CONDUCTIVITY-MODULATION GAIN OF A HOLE-INJECTING GATE: LIMITS AND SCALING

Result in brief

Holes injected under the gate of a normally-off gallium nitride transistor are neutralised by extra channel electrons. These electrons drift along the channel and raise its average current. With hole lifetime τ and electron transit time t_tr, weak uniform injection changes the drain current by

ΔI_D/I_h = τ/t_tr − 1/2.

In the ohmic limit t_tr = L²/(μV), where V is the drain-source voltage across the gated channel. For τ ≫ t_tr the gain becomes μτV/L². The term −1/2 arises because uniform recombination along the channel puts the drain current I_h/2 below the channel average.

1. Model and conventions

The gated channel runs from the source at x = 0 to the drain at x = L and has width W. Access resistance is zero. The premises are:

• The electron sheet density without injection, n₀, is uniform (linear regime) and is held fixed while I_h changes.
• The gate injects the hole current I_h uniformly. The holes stay where they arrive and recombine there with channel electrons, with a density-independent lifetime τ.
• Each stored hole is neutralised locally by one extra electron.
• Electrons drift with speed v = μE/(1 + μE/v_s). Here E is the field magnitude, μ the low-field mobility and v_s the saturation velocity. Injection changes neither μ nor v_s.

The current I(x) is positive from drain to source, q is the positive elementary charge, and V > 0. With the saturating drift law, I_D ≥ 0 is also required, so that the field keeps one direction.

2. Ohmic derivation

In steady state the stored hole charge is I_h τ. The extra electron density is therefore

Δn = I_h τ/(qWL).

Electrons travel from source to drain and disappear by recombination on the way. Each unit length removes the current I_h/L:

dI/dx = −I_h/L, so I(x) = I_D + I_h(1 − x/L).

At the source this gives I_S = I_D + I_h, as charge conservation requires. The total density n = n₀ + Δn is uniform, so there is no diffusion current. For v_s → ∞,

I(x) = qWμ(n₀ + Δn)E(x).

Averaging over the channel, with ∫E dx = V, gives

I_D + I_h/2 = qWμ(n₀ + Δn)V/L.

Subtracting the current without injection leaves

ΔI_D/I_h = μτV/L² − 1/2.

In this ohmic model the ratio does not depend on I_h. The source increment is larger by I_h, so the mean of the source and drain gains is μτV/L².

3. Velocity saturation and any injection level

Define b = μV/(Lv_s), w = I/(qWnv_s) and a = I_h/(qWnv_s). The drift law gives E = (v_s/μ) w/(1 − w). Along the channel w falls linearly from w_D + a to w_D. The condition ∫E dx = V becomes

(1/a) ln[(1 − w_D)/(1 − w_D − a)] = 1 + b.

With y = a(1 + b), its solution is

1 − w_D = a/(1 − e^(−y)).

Without injection, I_D = qWn₀v_s b/(1 + b). Subtracting this from qWnv_s w_D gives

ΔI_D/I_h = τ/t_tr − K(y),
t_tr = L²/(μV) + L/v_s,
K(y) = 1/(1 − e^(−y)) − 1/y.

For small y, K = 1/2 + y/12 + …. Weak injection therefore gives the formula at the top of the page, now with velocity saturation included in t_tr.

4. Dimensional analysis

The weak-injection gain depends on μ, τ, V, L and v_s. Consider a product μ^α τ^β V^γ L^δ v_s^ε with exponents α, β, γ, δ and ε. It is dimensionless if

length: 2α + δ + ε = 0
time: −α + β − ε = 0
voltage: −α + γ = 0.

Five variables and three independent conditions leave two groups:

g = μτV/L² (lifetime over ohmic transit time)
r = τv_s/L (lifetime over saturated transit time).

In these groups b = g/r, and the gain is

ΔI_D/I_h = 1/(1/g + 1/r) − 1/2.

Two scaling rules follow. If L and V are both multiplied by λ, the field is unchanged, g and r are both divided by λ, and so is τ/t_tr. If L alone is multiplied by λ, g is divided by λ² and r by λ.

5. Small and large regimes

Expanding the first term gives

g ≪ r: ΔI_D/I_h ≈ g − g²/r − 1/2
g ≫ r: ΔI_D/I_h ≈ r − r²/g − 1/2.

For each parameter, with the others fixed:

Voltage V
  small: −1/2 + μτV/L² − μ²τV²/(L³v_s)
  large: τv_s/L − 1/2 − τv_s²/(μV)

Mobility μ
  It enters only through the product μV, so both voltage expansions apply with μ as the variable.

Gate length L
  small: τv_s/L − 1/2 − τv_s²/(μV)
  large: −1/2 + μτV/L² − μ²τV²/(L³v_s)
  In the short-gate limit the correction to τv_s/L is independent of L.

Saturation velocity v_s
  small: −1/2 + τv_s/L − τv_s²/(μV)
  large: μτV/L² − 1/2 − μ²τV²/(L³v_s)

Lifetime τ
  small: −1/2 + τ/t_tr
  large: (τ/t_tr)[1 − t_tr/(2τ)]
  Both lines are the same linear function, written around its two limits.

Hole current I_h
  The definition of y gives y = y∞ Δn/(n₀ + Δn), with y∞ = (1 + g/r)/r.
  small: K ≈ 1/2 + (y∞/12) Δn/n₀
  large: K ≈ K(y∞) − y∞K′(y∞) n₀/Δn
  Here K′(y) = 1/y² − 1/[4 sinh²(y/2)]. This is positive because sinh(y/2) > y/2. K therefore rises from 1/2 towards 1, and the recombination term stays between these bounds at every injection level.

6. Frequency

Let a weak hole current vary as e^(iωt) at fixed V and fixed n₀. The stored hole charge Q obeys dQ/dt = I_h − Q/τ, so Q = I_h τ/(1 + iωτ). Injection supplies both the stored and the recombining holes. With local neutrality, the electron current must again satisfy dI/dx = −I_h/L.

To first order, the change in field integrates to zero because V is fixed. The channel average of the added current is then Q/t_tr, and

ΔI_D/I_h = (τ/t_tr)/(1 + iωτ) − 1/2.

low ω: τ/t_tr − 1/2 − iωτ²/t_tr
high ω: −1/2 − i/(ωt_tr)

The crossover is at ωτ = 1. Above it, the leading modulation term no longer contains the lifetime.

7. Where the crossovers lie

Two conditions divide the weak-injection regimes.

Sign change of the drain gain: t_tr = 2τ. Solved for each parameter,

τ₀ = t_tr/2
V₀ = L²/[μ(2τ − L/v_s)]
μ₀ = L²/[V(2τ − L/v_s)]
v₀ = L/[2τ − L²/(μV)]
L₀ = [μV/(2v_s)] [√(1 + 8τv_s²/(μV)) − 1].

V₀ and μ₀ exist if 2τ > L/v_s, and v₀ exists if 2τ > L²/(μV). If the relevant inequality fails, raising that parameter cannot make the drain gain positive.

Ohmic to saturated drift: g = r, or μV = Lv_s. The lifetime cancels from this condition.

The injection crossover is Δn = n₀, which corresponds to the hole current density

I_h/(WL) = qn₀/τ.

8. Numbers for a defective channel

The model channel has a lifetime of 50 ps, a gate length of 1 µm and V = 0.5 V. The assumed parameters are μ = 1000 cm²/(V s), v_s = 1.5 × 10⁷ cm/s and n₀ = 5 × 10¹² cm⁻². All results below belong to this model.

The two groups are g = 2.50 and r = 7.50. The transit time is 26.7 ps, which gives

τ/t_tr = 1.88
ΔI_D/I_h = 1.38 for weak injection.

The ohmic expression μτV/L² alone would give 2.50. Velocity saturation removes 0.625 from it, and the recombination term removes a further 1/2.

Crossovers, each with the other parameters at the values above:

parameter | zero drain gain | g = r
V | 0.107 V | 1.50 V
L | 2.08 µm | 0.333 µm
μ | 214 cm²/(V s) | 3000 cm²/(V s)
v_s | 1.25 × 10⁶ cm/s | 5.00 × 10⁶ cm/s
τ | 13.3 ps | none

Voltage dependence:

V | μτV/L² | τ/t_tr | ΔI_D/I_h
0.05 V | 0.250 | 0.242 | −0.258
0.5 V | 2.50 | 1.88 | 1.38
2 V | 10 | 4.29 | 3.79

At 0.05 V the drain current falls when holes are injected, although the channel conductance rises. The small-voltage expansion gives −0.258 there. At high voltage the gain approaches r − 1/2 = 7.

The full τ/t_tr leaves the ohmic line as V rises and bends towards the saturated limit; the two limits cross at 1.50 V. The drain gain is zero where the full curve passes 1/2, at 0.107 V, and positive above that voltage. The curves are plotted against V for τ = 50 ps, L = 1 µm, μ = 1000 cm²/(V s) and v_s = 1.5 × 10⁷ cm/s.

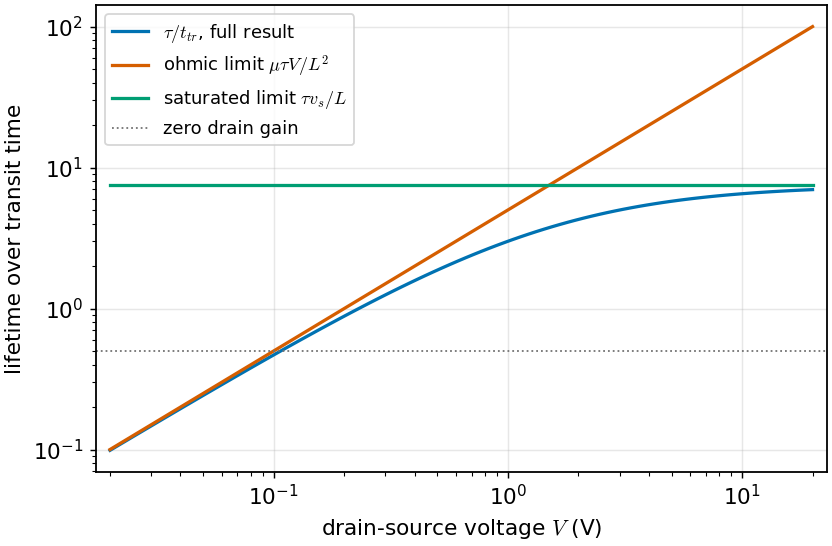

The injection crossover lies at 1.60 × 10⁴ A/cm². At V = 0.5 V, strong injection raises K from 1/2 to 0.515, so the gain goes from 1.38 to 1.36. The frequency crossover 1/(2πτ) is 3.18 GHz.

9. Using the result

Compute t_tr first and compare it with τ. If τ ≫ t_tr, the drain gain is τ/t_tr to leading order. If the two times are comparable, keep the −1/2 and state which terminal is meant: for the same injection, the source gain is larger than the drain gain by 1.